PARITY-PROTECTED SRAM WORD: PROBABILITY OF AN UNDETECTED ERROR

QUESTION

An SRAM word consists of n ≥ 2 cells, one of which stores a parity bit. The word is held in standby at a low supply voltage and is then read. Each cell has flipped with probability p.

(a) Find which flip patterns pass the parity check although the word is wrong.
(b) Derive the probability P_u of such an undetected error.
(c) Confirm the even-parity part of the result by a second route, and check special cases.
(d) Find the form of P_u for np ≪ 1, with bounds on the deviation.
(e) Compare undetected with detected errors for np ≪ 1.
(f) Evaluate the results for words held near the minimum retention voltage of their cells.

PREMISES AND CONVENTIONS

P1. The word is written correctly, with even parity: the sum of its n bits, parity bit included, is even.
P2. Between writing and reading, each of the n cells either keeps its bit or ends in the opposite state. The second outcome is called a flip and has the same probability p for every cell, 0 ≤ p ≤ 1.
P3. The flips of different cells are statistically independent.
P4. Reading and parity checking introduce no further errors.
P5. An error means that at least one of the n bits is wrong. A wrong parity bit therefore counts as an error, even if all data bits are right.

The binomial coefficient is written C(n,k) = n!/[k!(n−k)!], and 0⁰ = 1 is used at the end points of p.

SOLUTION

(a) What the parity check sees

Let b_i be the written bits and r_i the bits read, with i = 1, …, n. Let e_i = 1 if cell i has flipped and e_i = 0 if it has not. A flip exchanges 0 and 1, so

r_i ≡ b_i + e_i (mod 2).

Summing over the word gives

Σ r_i ≡ Σ b_i + Σ e_i (mod 2).

By P1 the first sum on the right is even. With K = Σ e_i, the number of flipped cells, this leaves

Σ r_i ≡ K (mod 2).

The checker raises an alarm when the sum of the bits read is odd, hence when K is odd. The outcomes fall into three disjoint classes:

K = 0: the word is correct and is accepted.
K odd: the word is wrong and the error is detected.
K = 2, 4, 6, …, up to n: the word is wrong and is accepted.

The third class is the undetected error. With odd parity, both the written sum and the sum expected by the checker change from even to odd, so the alarm condition is again that K is odd. The classes do not depend on this choice.

(b) The probability of an undetected error

Select k particular cells. By P2 and P3, the probability that these cells flip and the other n−k do not is p^k (1−p)^(n−k). There are C(n,k) ways to select the cells, and the corresponding events exclude each other. Therefore

P(K = k) = C(n,k) p^k (1−p)^(n−k).

The undetected-error probability is the sum over the third class:

P_u = Σ_(k = 2, 4, …) C(n,k) p^k (1−p)^(n−k).

To sum the even terms, apply the binomial theorem twice, once with +p and once with −p:

Σ_(k=0…n) C(n,k) p^k (1−p)^(n−k) = [(1−p) + p]^n = 1,

Σ_(k=0…n) (−1)^k C(n,k) p^k (1−p)^(n−k) = [(1−p) − p]^n = (1−2p)^n.

Add the two lines. Terms with odd k cancel, and terms with even k appear twice. Half the sum is the probability that K is even:

P(K even) = [1 + (1−2p)^n]/2.

This still contains the correct word, K = 0, whose probability is (1−p)^n. Subtracting it gives the result:

P_u = [1 + (1−2p)^n]/2 − (1−p)^n.   (1)

Subtracting the two binomial lines instead leaves the odd terms, so the probability of a detected error is

P_d = [1 − (1−2p)^n]/2.   (2)

The three classes are complete, as the sum confirms: (1−p)^n + P_u + P_d = 1.

(c) Second route and special cases

Let a_m be the probability that the first m cells contain an even number of flips. For m = 0 there are no flips, so a_0 = 1. An even count after m cells arises in two ways: the count was even and cell m did not flip, or the count was odd and cell m flipped. By independence,

a_m = (1−p) a_(m−1) + p [1 − a_(m−1)].

Multiply by 2 and subtract 1:

2a_m − 1 = 2(1−2p) a_(m−1) + 2p − 1 = (1−2p) [2a_(m−1) − 1].

Each cell thus multiplies the quantity 2a − 1 by 1−2p. Starting from 2a_0 − 1 = 1, n cells give

2a_n − 1 = (1−2p)^n, or a_n = [1 + (1−2p)^n]/2,

which agrees with the even-parity probability in (b).

Special cases of (1):

n = 2: P_u = (1 − 2p + 2p²) − (1 − 2p + p²) = p². Both cells must flip.

n = 3: P_u = (1 − 3p + 6p² − 4p³) − (1 − 3p + 3p² − p³) = 3p²(1−p). One of three pairs flips and the remaining cell does not.

p = 1: P_u = [1 + (−1)^n]/2. All cells flip, which escapes the check if n is even and is detected if n is odd.

(d) Small flip probability

Expand the two powers in (1) through third order in p:

[1 + (1−2p)^n]/2 = 1 − np + n(n−1)p² − (2/3)n(n−1)(n−2)p³ + …,

(1−p)^n = 1 − np + n(n−1)p²/2 − n(n−1)(n−2)p³/6 + ….

The constant and linear terms cancel in the difference. What remains is

P_u = n(n−1)p²/2 − n(n−1)(n−2)p³/2 + ….   (3)

The leading term is C(n,2)p², the number of pairs of cells times the probability that both cells of a given pair flip.

Bounds that hold without truncating a series show when this term suffices.

Upper bound. An undetected error requires at least two flips, so at least one pair of cells has flipped together. The probability of a union of events is at most the sum of their probabilities. There are n(n−1)/2 pairs, each with probability p², hence

P_u ≤ n(n−1)p²/2.

Lower bound. All terms in the sum for P_u are non-negative, so the sum is at least its k = 2 term:

P_u ≥ [n(n−1)p²/2] (1−p)^(n−2).

Bernoulli's inequality, (1−p)^m ≥ 1 − mp for integer m ≥ 0 and 0 ≤ p ≤ 1, with m = n−2 gives

P_u ≥ [n(n−1)p²/2] [1 − (n−2)p].

For p > 0 the two bounds combine to

1 − (n−2)p ≤ P_u / [n(n−1)p²/2] ≤ 1.   (4)

Since 0 ≤ (n−2)p ≤ np, the ratio tends to 1 whenever np → 0, whether n is fixed or varies with p. This proves

P_u ≃ n(n−1)p²/2 for np ≪ 1.   (5)

The leading term never underestimates P_u, and its excess is at most the fraction (n−2)p of the leading term itself.

(e) Undetected compared with detected errors

A detected error requires at least one flip, so the union bound over single cells gives P_d ≤ np. Keeping the k = 1 term alone and using Bernoulli's inequality gives

P_d ≥ np(1−p)^(n−1) ≥ np[1 − (n−1)p].

Therefore P_d/(np) → 1 as np → 0. Dividing (5) by this result yields

P_u/P_d ≃ (n−1)p/2 for np ≪ 1.   (6)

At fixed n, halving p halves the leading form of P_d but divides that of P_u by four.

The probability per word of a detected error, P_d, and of an undetected error, P_u, is plotted against the flip probability p for n = 33 cells, together with the leading forms np and n(n−1)p²/2. At small p each probability follows its leading form, and P_u falls more steeply than P_d as p decreases. Towards large p both bend away below their leading forms and come close to 1/2.

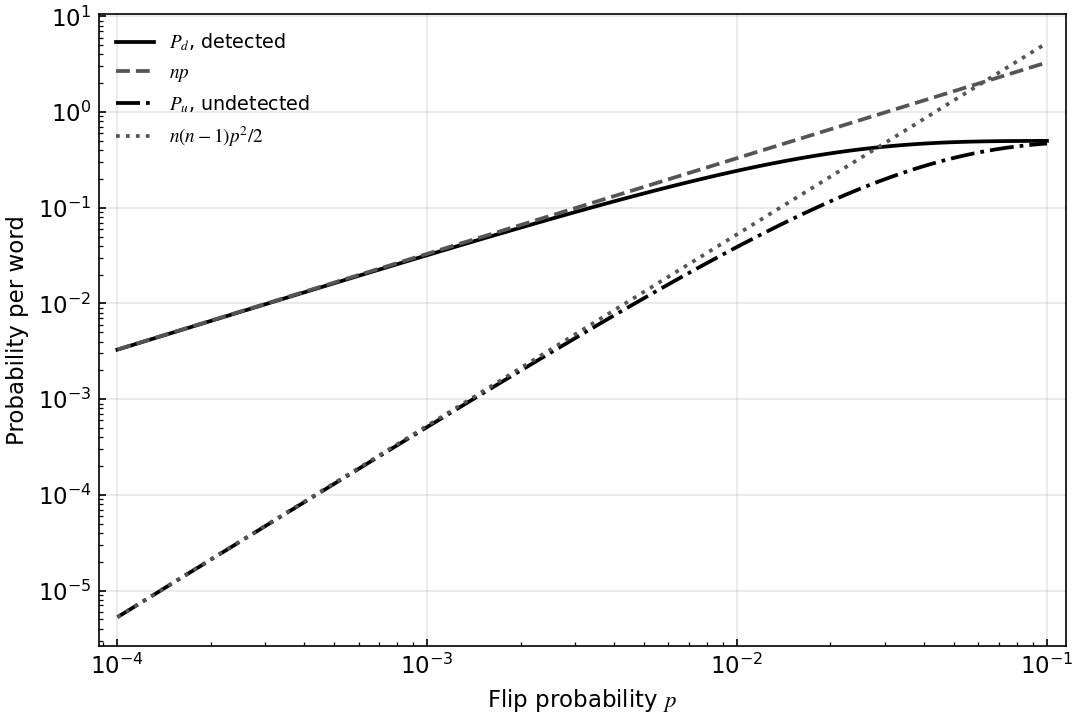

A word that passes the check can still be wrong. For 0 < p < 1, the conditional probability of this is

P(wrong | accepted) = P_u / P(K even) = 1 − 2(1−p)^n / [1 + (1−2p)^n].   (7)

(f) Numerical illustration: standby near the minimum retention voltage

Consider a model SRAM with words of n = 33 cells: 32 data bits and one parity bit. The array contains 32768 words and is held at a standby supply of V = 0.28 V. After standby the supply is raised, and the words are read under premise P4.

For each cell, let U be the lowest supply voltage at which it keeps its stored bit. The model cell flips if U > V and keeps its bit if U ≤ V. The values of U are taken as independent Gaussian variables with an assumed mean μ = 0.20 V and an assumed standard deviation σ = 25 mV. Probabilities refer to words drawn from this model population. These assumptions satisfy P2 and P3.

Step 1: flip probability. Put t = (U−μ)/σ and z = (V−μ)/σ. Then

p = P(U > V) = (2π)^(−1/2) ∫_(z…∞) exp(−t²/2) dt = ½ erfc(z/√2),

where the last form follows from the substitution s = t/√2 and the definition erfc(x) = (2/√π) ∫_(x…∞) exp(−s²) ds. Here

z = 3.20,
p = 6.87 × 10⁻⁴,
np = 0.0227.

Step 2: class probabilities. Equations (1) and (2), with (1−p)^n for the correct word, give

correct word: 0.9776,
detected error: P_d = 0.0222,
undetected error: P_u = 2.44 × 10⁻⁴.

Step 3: test of the small-p form. Equation (5) gives n(n−1)p²/2 = 2.49 × 10⁻⁴. The value from (1) lies below it by the fraction 0.0210 of the leading term. The bound from (4) is (n−2)p = 0.0213, so the inequality is satisfied.

Step 4: whole array. The expected number of words in a class is the number of words times the class probability, by linearity of expectation. One standby period therefore gives, on average, 727 words with a detected error and 8.00 wrong words that pass the parity check. By (7), an accepted word is wrong with probability 2.50 × 10⁻⁴.

These values belong to the model with the assumed μ and σ. For it, the undetected-error probability per word is P_u = 2.44 × 10⁻⁴.